## Question

An EUV ring-field scanner has a curved slit. Its projection lens has a small magnification error $e$ in the scan direction, while the stages keep the nominal speed ratio. What happens to the placement and contrast of lines perpendicular to the scan?

Assumed model values, at wafer scale:

- error $e$: 3 nm per mm
- slit width $w$ along the scan, the same at every $x$: 2 mm
- arc radius $R$: 30 mm
- half-width of the field: 13 mm
- line pitch $p$: 32 nm
- contrast $C_0$ of the unsmeared image: 0.6

## Answer

**Conventions.** The slit coordinates $(x,y)$ are fixed to the lens, with their origin on the optical axis, and $y$ runs along the scan. The coordinate $Y$ is fixed to the wafer. To first order in $e$, light landing at $(x,y)$ is displaced by $d=ey$ along the scan. The slit is centred on $y_c(x)=\sqrt{R^2-x^2}$. Irradiance and $C_0$ are uniform over the slit, and the scan speed is constant. The dose is therefore an average over $y$, written $\langle\cdot\rangle$:

$$\frac{D(Y)}{D_0}=1+C_0\left\langle\cos\frac{2\pi(Y-d)}{p}\right\rangle .$$

### Wrong attempt: the blur is missing

The mean displacement is $\langle d\rangle=e\,y_c(x)$. Put it in place of $d$:

$$\left\langle\cos\frac{2\pi(Y-d)}{p}\right\rangle=\cos\frac{2\pi(Y-\langle d\rangle)}{p}.\qquad\text{(wrong)}$$

The lines shift and keep their full contrast, 0.6.

### The symptom

Let $ew=p$, which here means $e$ = 16 nm per mm. During exposure the image then slides over one whole period at constant speed. Every wafer point receives the same dose, so the contrast is zero. The attempt still gives $C_0$.

### The faulty line

The line marked wrong replaces the average of a cosine by the cosine of the average. That keeps the mean of $d$ and discards its spread.

### Mended derivation

Write $d=\langle d\rangle+\delta$, with $\langle\delta\rangle=0$ and $\sigma^2=\langle\delta^2\rangle$. For any small distortion along the scan, expansion to second order in $\delta$ gives

$$\left\langle\cos\frac{2\pi(Y-d)}{p}\right\rangle\approx\left(1-\frac{2\pi^2\sigma^2}{p^2}\right)\cos\frac{2\pi(Y-\langle d\rangle)}{p}.$$

The mean sets placement and the variance lowers contrast.

For $d=ey$, $\delta$ is uniform between $-ew/2$ and $ew/2$, so $\sigma^2=e^2w^2/12$. The integral can be done without expansion:

$$\frac1w\int_{y_c-w/2}^{y_c+w/2}\cos\frac{2\pi(Y-ey)}{p}\,dy=\operatorname{sinc}\!\left(\frac{ew}{p}\right)\cos\frac{2\pi(Y-e\,y_c)}{p},$$

with $\operatorname{sinc}(u)=\sin(\pi u)/(\pi u)$. Hence

$$\boxed{C=C_0\left|\operatorname{sinc}\!\left(\frac{ew}{p}\right)\right|}$$

This vanishes at $ew=p$, as the symptom requires.

The wrong attempt keeps the same contrast at every error $e$, whereas the mended contrast falls to zero at $e$ = 16 nm per mm and recovers only in part beyond it. Both are plotted against $e$ for $w$ = 2 mm, $p$ = 32 nm and $C_0$ = 0.6. At the assumed error of 3 nm per mm the two curves are still close together.

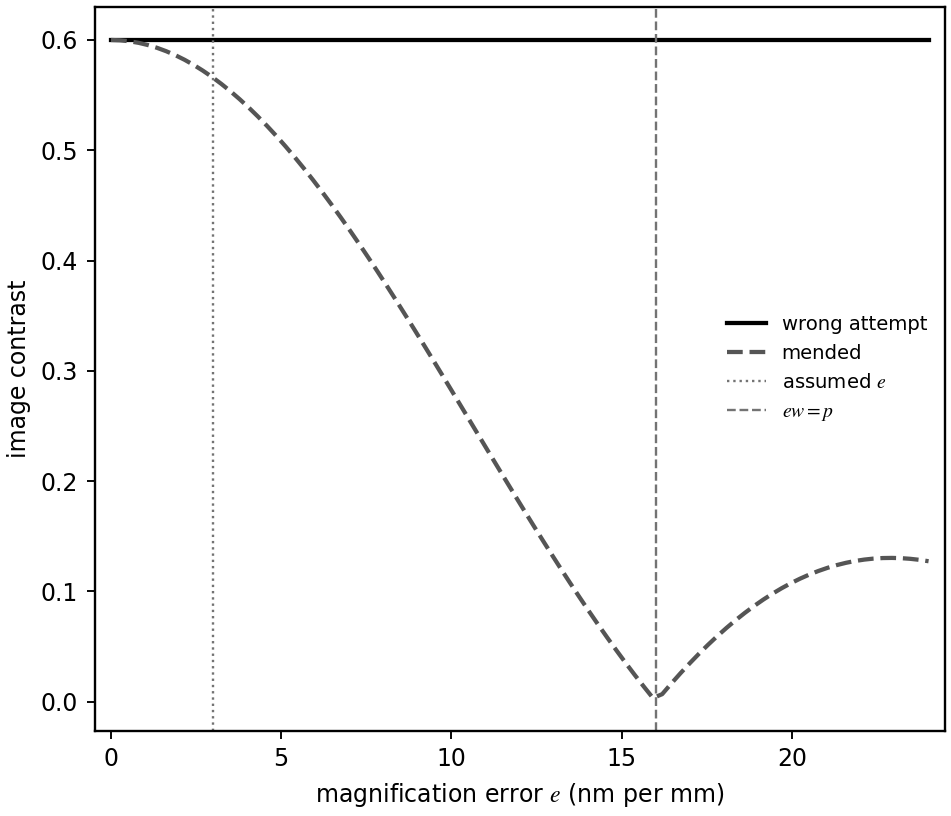

The shift $e\,y_c(x)$ does not depend on $Y$, so the printed field has no magnification error along the scan. It does depend on $x$, so the curved slit bends the printed lines. Relative to the field centre, the shift at the field edge is −8.89 nm.

### Size of the error

| Quantity | Value |
|---|---|
| Smear $ew$ | 6 nm |
| Contrast factor | 0.943 |
| Contrast, wrong attempt | 0.6 |
| Contrast, mended | 0.566 |

The attempt overstates this model's contrast by 6.0% of the mended value. Since $w$ is the same at every $x$, so is this error.